Anyone who designs a light source or detector from a semiconductor needs its gap: the energy at which a photon can just create an electron and a hole that escape each other. An absorption spectrum seems the natural place to read it off. Here is one calculated for gallium arsenide, treating the electron and hole as a hydrogen-like pair and blurring every feature by 1 meV. The grey line marks the gap.

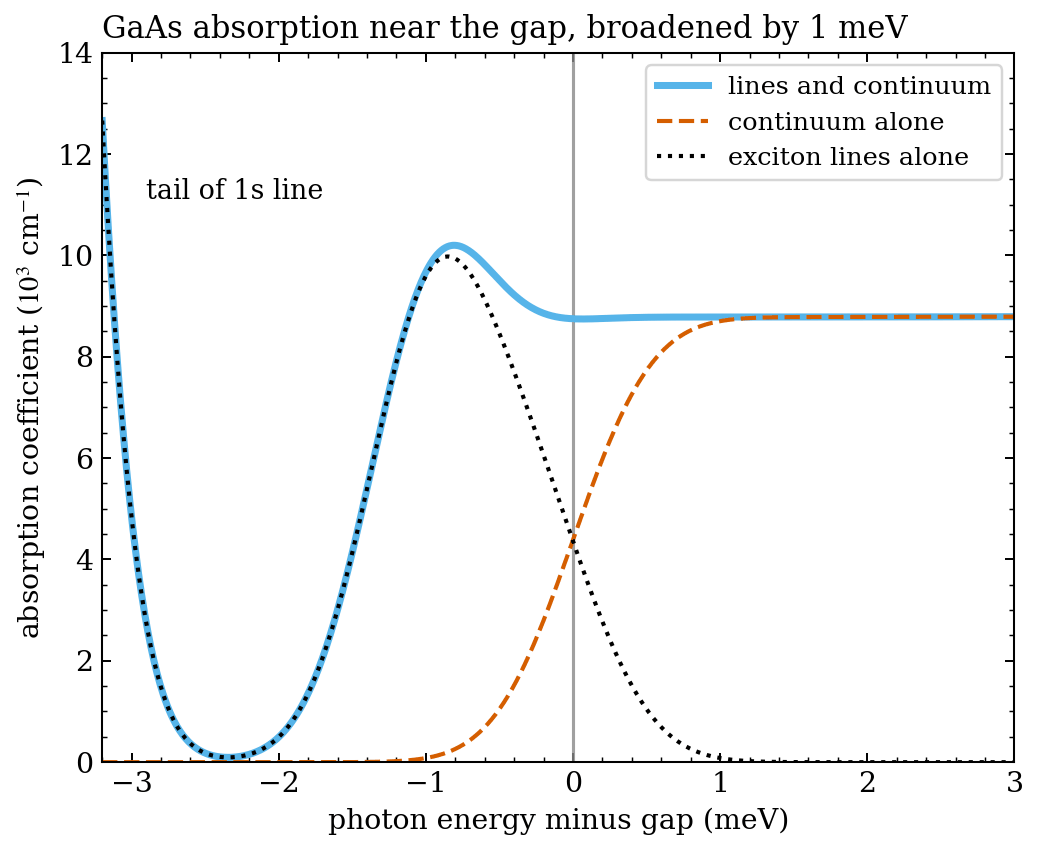

Follow the blue curve across the grey line: there is no step to mark the gap. Yet the two contributions beneath it change completely. Bound pairs, called excitons, supply the dotted curve; separated pairs supply the dashed one. Read the height at which these curves cross, double it, and compare the result with the plateau on the right.

The match comes from the way the exciton lines crowd together. Line number $n$ lies $R/n^2$ below the gap, where $R=3.97$ meV is the binding energy of the lowest exciton. Its area is $2R\alpha_0/n^3$, with $\alpha_0$ the continuum absorption right at the gap before blurring. For large $n$, neighbouring lines are about $2R/n^3$ apart. Picture each line's area spread into a bar that just fills this spacing. The bar's height is

$$\frac{2R\alpha_0/n^3}{2R/n^3}=\alpha_0.$$

The lines become weaker and closer at the same rate, so their bars form a level floor that meets the continuum without a step.

To locate the gap, one can use the lines instead. The first two should lie at $-R$ and $-R/4$, so the gap is one third of their separation above the second. But blurring mixes higher lines into the second, and the blue hump peaks near $-0.8$ meV instead of $-0.99$ meV. Taking the hump as the second line gives

$$-0.8+\frac{3.97-0.8}{3}\approx+0.26\ \text{meV}.$$

The inferred gap is about a quarter of a meV too high: a small error, but one that fitting the whole blurred series could remove.